**Lifetime gain from fluorine passivation of defect precursors**

**Result.** Let fluorine remove a fraction θ of the defect precursors in a gate oxide, 0 ≤ θ < 1, and leave the capture kinetics of the others unchanged. If the threshold shift follows v(t) = A tⁿ, the time to a fixed shift grows by the factor

G = (1 − θ)^(−1/n).

The power law must hold, with the same n, up to the longer of the two lifetimes.

**Conventions.** v is the magnitude of the threshold-voltage shift. Stress starts at t = 0 with all precursors neutral. Gate voltage and temperature are constant and equal for both oxides. Each precursor captures one elementary charge q, all of the same sign, with a capture time τ that does not depend on the charge already trapped. The charge stays trapped until v is read. Precursors are described by a continuous density, and fluorine removes the same fraction θ at every depth and every capture time. It adds no charge and leaves the oxide thickness and permittivity unchanged.

**Problem 1. From precursors to threshold shift**

An oxide of thickness d and permittivity ε has the capacitance per area C = ε/d. Its precursor density per area, depth and capture time is ρ(x, τ), where x is the distance from the channel interface. Find v(t) and the effect of fluorine on it.

**Solution.** The shift is

v(t) = (q/C) ∫∫ ρ(x, τ) (1 − x/d) [1 − exp(−t/τ)] dτ dx,

and fluorine multiplies it by 1 − θ at every time t.

Proof. Place a sheet of charge σ per area at depth x. The threshold condition fixes the charge and field in the semiconductor, so the field between channel and sheet is unchanged. By Gauss's law the field between sheet and gate changes by σ/ε in magnitude. This change acts over the length d − x, and the gate voltage must compensate

σ(d − x)/ε = (σ/C)(1 − x/d).

A precursor with capture time τ has captured its charge by time t with probability 1 − exp(−t/τ). The sheet between x and x + dx therefore holds the charge q dx ∫ ρ [1 − exp(−t/τ)] dτ. Summing the sheets gives v(t).

Fluorine replaces ρ by (1 − θ)ρ. The factor 1 − θ depends on neither x nor τ and leaves the integral.

For later use, write v(t) = K P(t). Here K is the shift with all precursors charged, and P(t) is the charged fraction, weighted by 1 − x/d. Fluorine changes K to (1 − θ)K and leaves P unchanged.

**Problem 2. From capture times to the power law**

Let the weighted, normalised distribution of capture times have the assumed form

g(τ) = n τⁿ⁻¹/Tⁿ for 0 < τ < T, and zero elsewhere, with 0 < n < 1.

Find P(t) and its form for t much shorter than the longest capture time T.

**Solution.** With s = t/T, the charged fraction is P(t) = F(s), where

F(s) = 1 − e⁻ˢ + sⁿ Γ(1 − n, s).

Here Γ(a, s) = ∫ uᵃ⁻¹ e⁻ᵘ du, taken from s to ∞, is the upper incomplete gamma function. As s → 0,

F(s) → Γ(1 − n) sⁿ,

in the sense that the ratio of the two sides tends to 1. The prefactor of the power law is therefore A = K Γ(1 − n)/Tⁿ.

Proof. Start from P(t) = ∫ g(τ)[1 − exp(−t/τ)] dτ and substitute u = t/τ. The range 0 < τ < T becomes s < u < ∞, and

F(s) = n sⁿ ∫ u⁻ⁿ⁻¹ (1 − e⁻ᵘ) du, from s to ∞.

Integrate by parts, with −u⁻ⁿ/n as the antiderivative of u⁻ⁿ⁻¹. The boundary term at infinity vanishes because n > 0. The one at u = s contributes 1 − e⁻ˢ to F, and the remaining integral contributes sⁿ Γ(1 − n, s).

For the limit, extend the integral before the integration by parts down to u = 0. Since n < 1, the boundary term vanishes there too, and the extended expression equals Γ(1 − n) sⁿ. The added part is

r(s) = n sⁿ ∫ u⁻ⁿ⁻¹ (1 − e⁻ᵘ) du, from 0 to s.

From 0 < 1 − e⁻ᵘ < u it follows that

0 < r(s) < n s/(1 − n).

Relative to Γ(1 − n) sⁿ, this part is smaller than n s¹⁻ⁿ/Γ(2 − n), which tends to zero with s.

**Problem 3. From the prefactor to the lifetime**

The lifetime is the time at which v reaches a fixed criterion V. Find the ratio of the lifetimes with and without fluorine for v = A tⁿ. Find also the fraction θ that a required gain G demands.

**Solution.** The ratio and its inverse are

G = (1 − θ)^(−1/n), θ = 1 − G⁻ⁿ.

Proof. Without fluorine, A t₀ⁿ = V gives t₀ = (V/A)^(1/n). By Problem 1, fluorine changes A to (1 − θ)A and keeps n. The lifetime t₁ then obeys

(1 − θ) A t₁ⁿ = V = A t₀ⁿ.

Hence (t₁/t₀)ⁿ = 1/(1 − θ), and the power 1/n gives G. Solving for θ gives the second formula. The criterion V and the prefactor A cancel from the ratio.

**Problem 4. The gain with a finite range of capture times**

Keep the full F(s) of Problem 2 in place of its short-time form. Show that, for 0 < θ < 1, the power-law gain G is a lower bound on the gain of this model, and find when the criterion is never reached.

**Solution.** Let s₀ and s₁ be the lifetimes without and with fluorine, divided by T. They obey

F(s₀) = V/K, F(s₁) = V/[(1 − θ)K].

If V < (1 − θ)K, both lifetimes are finite and s₁/s₀ > (1 − θ)^(−1/n). If (1 − θ)K ≤ V < K, the oxide without fluorine reaches the criterion and the one with fluorine never does.

Proof. F rises continuously from 0 towards 1 without reaching 1, because each precursor's capture probability does so. A solution s₁ thus exists if and only if V/[(1 − θ)K] < 1.

By the integral form in Problem 2,

F(s)/sⁿ = n ∫ u⁻ⁿ⁻¹ (1 − e⁻ᵘ) du, from s to ∞.

The integrand is positive, so this quotient falls as s grows. Since s₁ > s₀,

F(s₁)/s₁ⁿ < F(s₀)/s₀ⁿ.

With F(s₁)/F(s₀) = 1/(1 − θ), this becomes (s₁/s₀)ⁿ > 1/(1 − θ), which is the stated bound.

**Problem 5. A thick-oxide input-output transistor**

A model input-output transistor has an oxide thickness of 6 nm and a time exponent n = 0.25. Without fluorine, its shift is 20 mV after 10000 s of stress. The criterion is V = 50 mV. Fluorine removes an assumed fraction θ = 0.3 of the precursors.

(a) Find the gain and both lifetimes at the stress condition from the power law.
(b) Find the fraction θ needed for a tenfold lifetime.
(c) Compare the gain with that of Problem 4. Take an assumed precursor density of 2 × 10¹² cm⁻², placed at the channel interface, and an assumed relative permittivity of 3.9.

**Solution.** The gain is G = 4.165. The lifetime rises from 3.91 × 10⁵ s to 1.63 × 10⁶ s. A tenfold lifetime needs θ = 0.438. The finite range of capture times raises the gain by 0.082 % above the power-law value.

(a) With 1/n = 4, Problem 3 gives

G = (1 − θ)⁻⁴ = 4.165.

The reading v_r at time t_r fixes A = v_r/t_rⁿ. Therefore

t₀ = t_r (V/v_r)⁴ = 3.91 × 10⁵ s,
t₁ = G t₀ = 1.63 × 10⁶ s.

(b) Setting G = 10 in the inverse formula gives θ = 1 − 10^(−1/4) = 0.438.

(c) At x = 0 the depth weight is 1. With N precursors per area, the shift with all of them charged is

K = qN/C = qNd/ε = 557 mV.

The criterion corresponds to the charged fractions

F(s₀) = V/K = 0.0898,
F(s₁) = V/[(1 − θ)K] = 0.128.

Both are below 1, so both lifetimes are finite. Solving the two equations with the full F(s) gives s₀ = 2.89 × 10⁻⁵ and s₁ = 1.20 × 10⁻⁴. Their ratio is 4.168. It lies above G, as Problem 4 requires, and agrees with G to within one per cent. For these assumed parameters, the power law therefore gives the model's lifetime gain to that accuracy.

The plot below shows both gains against the criterion V, with θ = 0.3, n = 0.25 and K = 557 mV held fixed. The gain from the full F(s) stays close to the power-law value at small V and rises ever more steeply as V approaches (1 − θ)K = 390 mV, from where on the oxide with fluorine never reaches the criterion.

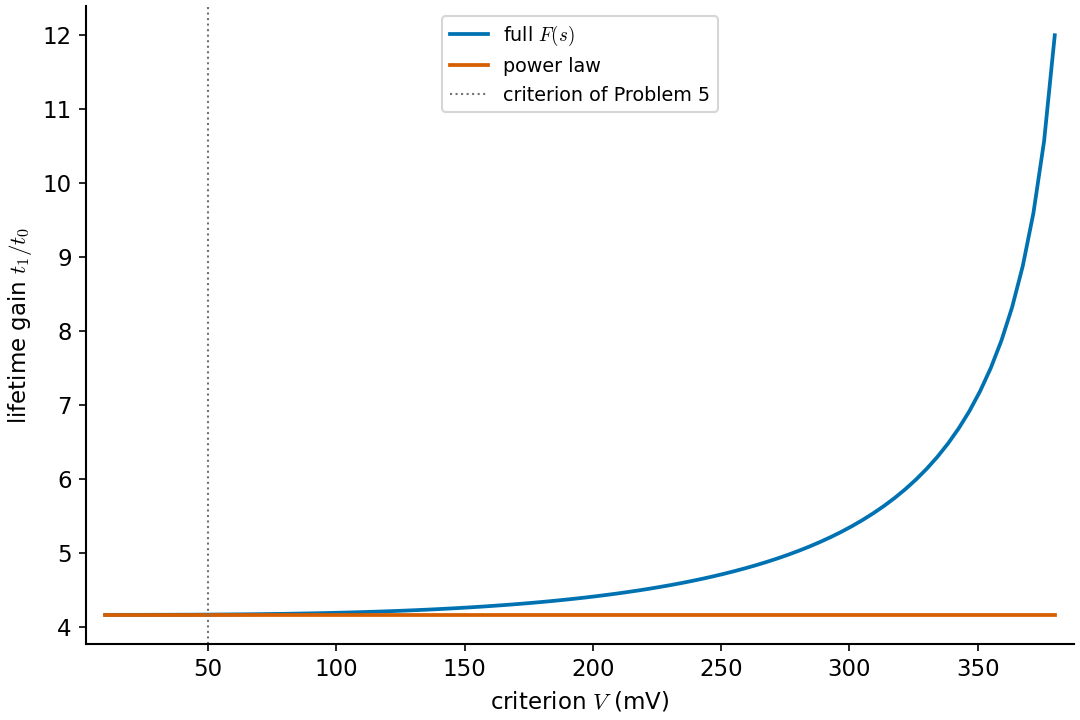

